Dear colleague,

I treat your porous layer as a random, isotropic mixture of spherical silicon grains and empty spherical pores. The porosity P is the volume fraction of the pores, with 0 < P < 1. Units are SI, fields vary as exp(iωt), and amplitudes are peak values.

A medium of conductivity σ and relative permittivity ε carries the total current density J = κE, conduction plus displacement, where κ = σ + iωε₀ε is its complex conductivity. For a mixture I define σ(ω) = Re κ, ε = Im κ/(ωε₀) and the loss tangent tan δ = Re κ/Im κ. The mean power dissipated per unit volume is ½ Re κ |E|². The silicon and the pores have

κₛ = σₛ + iωε₀εₛ,  κₚ = iωε₀.

I take σₛ and εₛ to be independent of frequency and uniform up to the grain surface, with no added resistance at any interface. The grains are much smaller than the skin depth, the wavelength and the layer thickness. On the scale of a grain the field is then quasi-static: E = −∇φ and ∇·(κE) = 0. The frequency enters through the pure number

x = ωε₀/σₛ.

Problem 1. One sphere in a uniform field

A sphere of radius a and complex conductivity κⱼ sits in an unbounded medium of complex conductivity κ. Far from the sphere the field is uniform and equal to E₀. Find the field inside.

Solution. In each region φ obeys Laplace's equation. With the polar angle θ measured from E₀, a solution that is regular at the centre and has the required form far away is

φ = −Eⱼ r cos θ for r < a,
φ = −E₀ r cos θ + βⱼ E₀ a³ cos θ/r² for r > a.

Here Eⱼ is the uniform inner field and βⱼ measures the induced dipole. Continuity of φ at r = a gives Eⱼ = (1 − βⱼ)E₀. Continuity of the normal component of the total current gives κⱼEⱼ = κ(1 + 2βⱼ)E₀. These two equations yield

βⱼ = (κⱼ − κ)/(κⱼ + 2κ),  Eⱼ = 3κE₀/(κⱼ + 2κ).  (1)

A sphere with κⱼ/κ → 0 has βⱼ = −1/2 and an inner field of 3E₀/2. A sphere with κ/κⱼ → 0 has βⱼ = 1, and its inner field tends to zero.

Problem 2. The self-consistent medium

Bruggeman's premise is that each grain and each pore responds as a single sphere embedded in a uniform medium whose κ is that of the mixture itself. Find κ by requiring that the inner fields, averaged over the volume, equal the applied field E₀.

Solution. Let constituent j fill the volume fraction fⱼ, with Σ fⱼ = 1. The mean field is Σ fⱼ(1 − βⱼ)E₀, and it equals E₀ when

Σ fⱼ (κⱼ − κ)/(κⱼ + 2κ) = 0.  (2)

The mean current density is Σ fⱼκⱼEⱼ = κ Σ fⱼ(1 + 2βⱼ)E₀, which by (2) equals κE₀. The κ that solves (2) is therefore the ratio of mean current to mean field, as the premise demands.

Now insert the fractions 1 − P for silicon and P for the pores, and clear the denominators:

(1 − P)(κₛ − κ)(κₚ + 2κ) + P(κₚ − κ)(κₛ + 2κ) = 0.

Collecting powers of κ gives

2κ² − bκ − κₛκₚ = 0,  b = (2 − 3P)κₛ + (3P − 1)κₚ.  (3)

If κₛ and κₚ were real and positive, the product of the two roots, −κₛκₚ/2, would be negative, so that one root would be positive and the other negative. A mixture of dissipating constituents dissipates, which selects the positive root:

κ = (b + √D)/4,  (4)

D = b² + 8κₛκₚ = (2 − 3P)²κₛ² + [4 + 18P(1 − P)]κₛκₚ + (3P − 1)²κₚ².

The three coefficients in the last form of D are non-negative. As the phases of κₛ and κₚ are turned from zero to their actual values, which lie between 0 and π/2, each term stays in the closed upper half plane, and D does not cross the negative real axis. Equation (4) with the principal square root is thus the continuation of the positive root, and I use it at all frequencies.

Problem 3. The conduction threshold

Find the direct-current conductivity as a function of P, and explain from the inner fields why it vanishes while a third of the volume is still silicon.

Solution. Set κₚ = 0 in (4). Since Re κₛ > 0, the principal root is √D = |2 − 3P|κₛ, and

κ = κₛ[(2 − 3P) + |2 − 3P|]/4.  (5)

In the limit ω → 0 we have both κₚ → 0 and κₛ → σₛ, so

σ(0) = σₛ(1 − 3P/2) for P < 2/3,
σ(0) = 0 for P ≥ 2/3.  (6)

The conductivity falls linearly and reaches zero at the threshold porosity P = 2/3, whatever the values of σₛ and εₛ.

As long as the mixture conducts, Problem 1 gives the field 3E₀/2 in each pore. The pores then contribute 3PE₀/2 to the mean field, and the field Eₛ in the silicon has to supply the rest:

(1 − P)Eₛ = (1 − 3P/2)E₀.

The mean current density (1 − P)σₛEₛ reproduces (6). At P = 2/3 the pores take up the whole mean field, and none is left to drive a current through the silicon.

Problem 4. Loss above the threshold

For P > 2/3, find the permittivity and the loss at low frequency, and identify the path that the current takes.

Solution. Write z = iωε₀ and u = 3P − 2. Then κₛ = σₛ + εₛz, κₚ = z and

b = −uσₛ + (1 + u − uεₛ)z.

By (6), κ vanishes with z, so put κ = k₁z + k₂z² + … into (3). The terms of first order in z give uσₛk₁ − σₛ = 0, so k₁ = 1/u. The terms of second order give

2k₁² + uσₛk₂ − (1 + u − uεₛ)k₁ − εₛ = 0.

With k₁ = 1/u the terms in εₛ cancel, leaving uσₛk₂ = −(2 − u − u²)/u². The numerator factors as (2 + u)(1 − u) = 9P(1 − P), and so

κ = z/u − 9P(1 − P)z²/(u³σₛ) + …  (7)

Since z² = −ω²ε₀², the leading terms are

ε = 1/(3P − 2),
σ(ω) = 9P(1 − P)ω²ε₀²/[(3P − 2)³σₛ],
tan δ = 9P(1 − P)x/(3P − 2)².  (8)

The expansion treats the displacement current in the silicon as small beside its conduction current, and the last two terms of D as small beside the first. Its conditions are therefore

εₛx ≪ 1,  8x ≪ (3P − 2)²,  (9)

where 8 is the value of the middle coefficient of D at the threshold.

To identify the current path, invert (7):

1/κ = (3P − 2)/(iωε₀) + 9P(1 − P)/[(3P − 2)σₛ] + terms that vanish with ω.

This is the impedance of a capacitor and a resistor in series. The capacitive term contains the permittivity of the pores, and the resistive term contains the conductivity of the silicon. The capacitor fixes a current proportional to ω, and that current dissipates in the resistor a power proportional to ω²/σₛ. Within (9), more conductive grains therefore give less loss at a given field.

If the displacement current in the pores is removed by setting κₚ = 0, equation (5) gives κ = 0 for P > 2/3 at every frequency. In this model, then, loss above the threshold survives only through the capacitive coupling of the grains across the pores.

The dilute limit P → 1 checks the coefficient. By (1), an isolated grain in vacuum has the inner field 3iωε₀E₀/σₛ at low frequency. The Joule heat per unit volume of mixture is then ½(1 − P)σₛ·9ω²ε₀²|E₀|²/σₛ². This corresponds to σ(ω) = 9(1 − P)ω²ε₀²/σₛ, which is (8) to first order in 1 − P.

Problem 5. Frequency dependence below the threshold

For P < 2/3, find the permittivity and the first correction to the direct-current conductivity.

Solution. The series (7) solves (3) for either sign of u. Below the threshold it describes the root that we reject, because the root we need tends to the non-zero value (6). The two roots of (3) add up to b/2, so the one we need is b/2 minus the series (7). Separating its real and imaginary parts gives

σ(ω) = σₛ(1 − 3P/2) + 9P(1 − P)ω²ε₀²/[(2 − 3P)³σₛ] + …,
ε = (1 − 3P/2)εₛ + 9P(1 − P)/[2(2 − 3P)] + …  (10)

In the second line I used (3P − 1)/2 + 1/(2 − 3P) = 9P(1 − P)/[2(2 − 3P)]. The conditions are again (9). The relative rise of the conductivity above its direct-current value is

[σ(ω) − σ(0)]/σ(0) = 18P(1 − P)x²/(2 − 3P)⁴.  (11)

By (8) and (10), the low-frequency permittivity grows as 1/|2 − 3P| when the threshold is approached from either side.

Problem 6. At the threshold

The second condition in (9) cannot be met at P = 2/3. Find κ there, and find the range of porosity over which a finite frequency rounds off the kink in (6).

Solution. At P = 2/3 we have b = κₚ and D = κₚ² + 8κₛκₚ. For εₛx ≪ 1 the term 8κₛκₚ dominates D, and b is smaller than √D by a factor of order √x. Hence, to leading order,

κ = √(κₛκₚ/2) = ½(1 + i)√(ωε₀σₛ).  (12)

The conductivity at the threshold grows as the square root of the frequency. The real and imaginary parts of (12) are equal, so tan δ tends to 1 as ω → 0.

Near the threshold the first two terms of D have the magnitudes (2 − 3P)²σₛ² and 8xσₛ². They are equal when P differs from 2/3 by

ΔP = √(8x)/3.  (13)

This is the half-width of the rounded region, and it shrinks to zero with the frequency. For εₛx ≪ 1, equation (10) applies at porosities many times ΔP below 2/3, and (8) at porosities many times ΔP above it.

Problem 7. The role of the shape

Replace the spheres of both constituents by long parallel cylinders. Find the direct-current conductivity across and along their axes.

Solution. For a field across the axis, with r and θ now plane polar coordinates, the outer potential is −E₀ r cos θ + βⱼE₀a² cos θ/r. The two boundary conditions become Eⱼ = (1 − βⱼ)E₀ and κⱼEⱼ = κ(1 + βⱼ)E₀, so βⱼ = (κⱼ − κ)/(κⱼ + κ). An empty pore in a conducting medium now has βⱼ = −1 and the inner field 2E₀. At ω = 0 the condition Σ fⱼβⱼ = 0 reads

(1 − P)(σₛ − σ)/(σₛ + σ) − P = 0.

Along the axes the field is the same in both constituents, and their currents add. The two results are

σ(0) = σₛ(1 − 2P) across the axes, for P < 1/2,
σ(0) = σₛ(1 − P) along the axes.  (14)

The transverse conductivity vanishes at P = 1/2, while the longitudinal one stays positive for all P < 1. The threshold 2/3 thus belongs to the premise of spheres. At P = 1/2 and finite frequency, the transverse condition is (κₛ − κ)(κₚ + κ) + (κₚ − κ)(κₛ + κ) = 0, which reduces to κ = √(κₛκₚ).

Problem 8. Grains without carriers

Return to spheres, and let a fraction d of the silicon volume consist of randomly placed grains that have no mobile carriers. For P < 2/3, find the direct-current conductivity and the value of d at which it vanishes.

Solution. Equation (2) now has three terms. The conducting grains fill the fraction q = (1 − P)(1 − d). The grains without carriers have κⱼ = iωε₀εₛ, which vanishes as ω → 0. In a conducting mixture they therefore have βⱼ = −1/2, as the pores do, and (6) holds with P replaced by 1 − q:

σ(0) = σₛ(3q − 1)/2 for q > 1/3,  (15)

and σ(0) = 0 otherwise. Conduction stops when d reaches

d* = (2 − 3P)/[3(1 − P)].  (16)

If you know P, the grain resistivity ρₛ = 1/σₛ and a finite resistivity ρ of the layer, you can solve (15) for the fraction without carriers:

d = 1 − (1 + 2ρₛ/ρ)/[3(1 − P)].  (17)

Problem 9. The threshold for your wafer

Your starting material is p-type silicon with ρₛ = 0.01 Ω cm. Evaluate the model at ω/2π = 10 GHz for porosities on both sides of the threshold, and compare the full root (4) with the limiting forms.

Solution. I assume spherical grains of radius 50 nm that all keep the conductivity of the wafer, σₛ = 10000 S/m. The carrier type enters through σₛ alone. For εₛ I take the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute, 300 K), and assume that the doping leaves it unchanged. The numbers that follow are those of this model layer.

The skin depth in the non-magnetic silicon is √[2/(ωμ₀σₛ)] = 50.3 μm, and the vacuum wavelength is 3.00 cm. Both exceed the grain radius more than a hundredfold, as the quasi-static premise requires. The frequency parameter is x = 5.56 × 10⁻⁵, so εₛx = 6.51 × 10⁻⁴, and (13) gives the half-width ΔP = 0.00703.

In the table, σ(ω), ε and tan δ come from (4). The limiting form is (6) below the threshold, (12) at it and (8) above it.

P | σ(ω) in S/m | limiting form in S/m | ε | tan δ
0.5 | 2500 | 2500 | 5.17 | 868
0.6 | 1000 | 1000 | 6.57 | 274
2/3 | 37.3 | 37.3 | 67.3 | 0.996
0.7 | 0.0585 | 0.0585 | 10.0 | 0.0105
0.8 | 6.96 × 10⁻⁴ | 6.96 × 10⁻⁴ | 2.50 | 5.01 × 10⁻⁴

The two conductivity columns agree to within 1 percent in every row. Between P = 0.6 and P = 0.7 the conductivity falls by more than four orders of magnitude, and the loss tangent passes from above 1 to below 1.

The conductivity σ(ω) from the full root (4) is plotted against porosity at 10 GHz, 1 GHz and 0.1 GHz, with ρₛ = 0.01 Ω cm and εₛ = 11.7 held fixed. Below the threshold the three curves coincide with the direct-current value (6), while above it they separate in proportion to ω², as (8) predicts. The drop at P = 2/3 becomes deeper and sharper as the frequency is lowered.

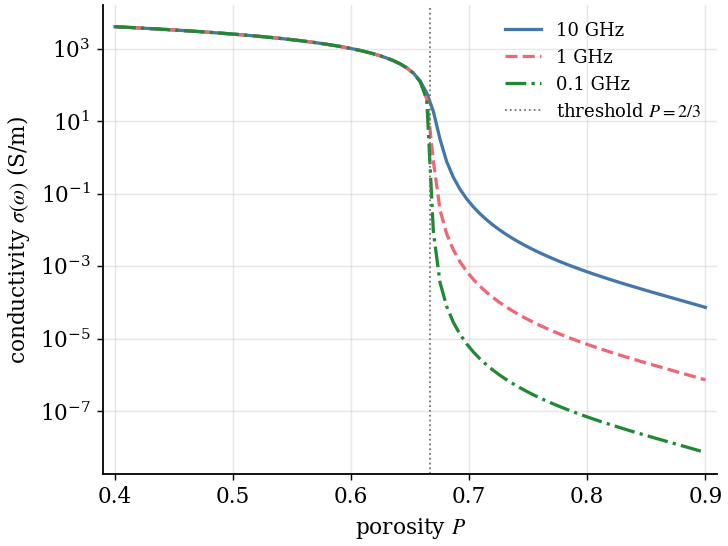

Problem 10. Your layer

Your layer has P = 0.5. Find its resistivity, and say what a larger reading would imply. Then find its loss at 10 GHz relative to the dense wafer.

Solution. The porosity lies 0.167 below the threshold, which is 24 times ΔP. Equation (6) gives

σ(0) = σₛ/4 = 2500 S/m,  ρ = 4ρₛ = 0.040 Ω cm.

A change of 0.01 in the porosity changes σ(0) by the fraction 3/(2 − 3P) times that amount, or 6.0 percent.

A resistivity above 4ρₛ at this porosity would contradict at least one of the premises behind (6). If the grains are spheres and some have lost their carriers, a hypothetical reading of 1 Ω cm gives d = 0.320 by (17), and by (16) direct conduction stops at d* = 1/3. If instead the structure consists of cylinders normal to the surface, (14) gives 0.020 Ω cm through the layer and puts the in-plane direction at its threshold, with σ(0) = 0 and Re √(κₛκₚ) = 52.7 S/m at 10 GHz. The first structure is isotropic and the second is not, so you can tell the two apart by measuring in both directions.

For spheres that all conduct, (11) puts the conductivity at 10 GHz above σ(0) by the fraction 2.23 × 10⁻⁷. Equation (10) gives ε = 5.175, and the loss tangent is 868, against 1/(εₛx) = 1540 for the dense wafer.

The change in dissipated power depends on what your circuit holds fixed. If it fixes the electric field in the layer, as an imposed alternating magnetic flux does when the induced currents are too weak to alter that flux, the power density is ½ Re κ |E|². It is then 0.250 times that in dense silicon. If it fixes the current density, as a series capacitance does when its impedance far exceeds that of the layer, the power density is ½ Re(1/κ)|J|². It is then 4.00 times that in dense silicon. At a porosity of 0.5 the model layer is thus still a conductor, of resistivity 0.040 Ω cm, with a quarter of the wafer's loss at fixed field and four times its loss at fixed current.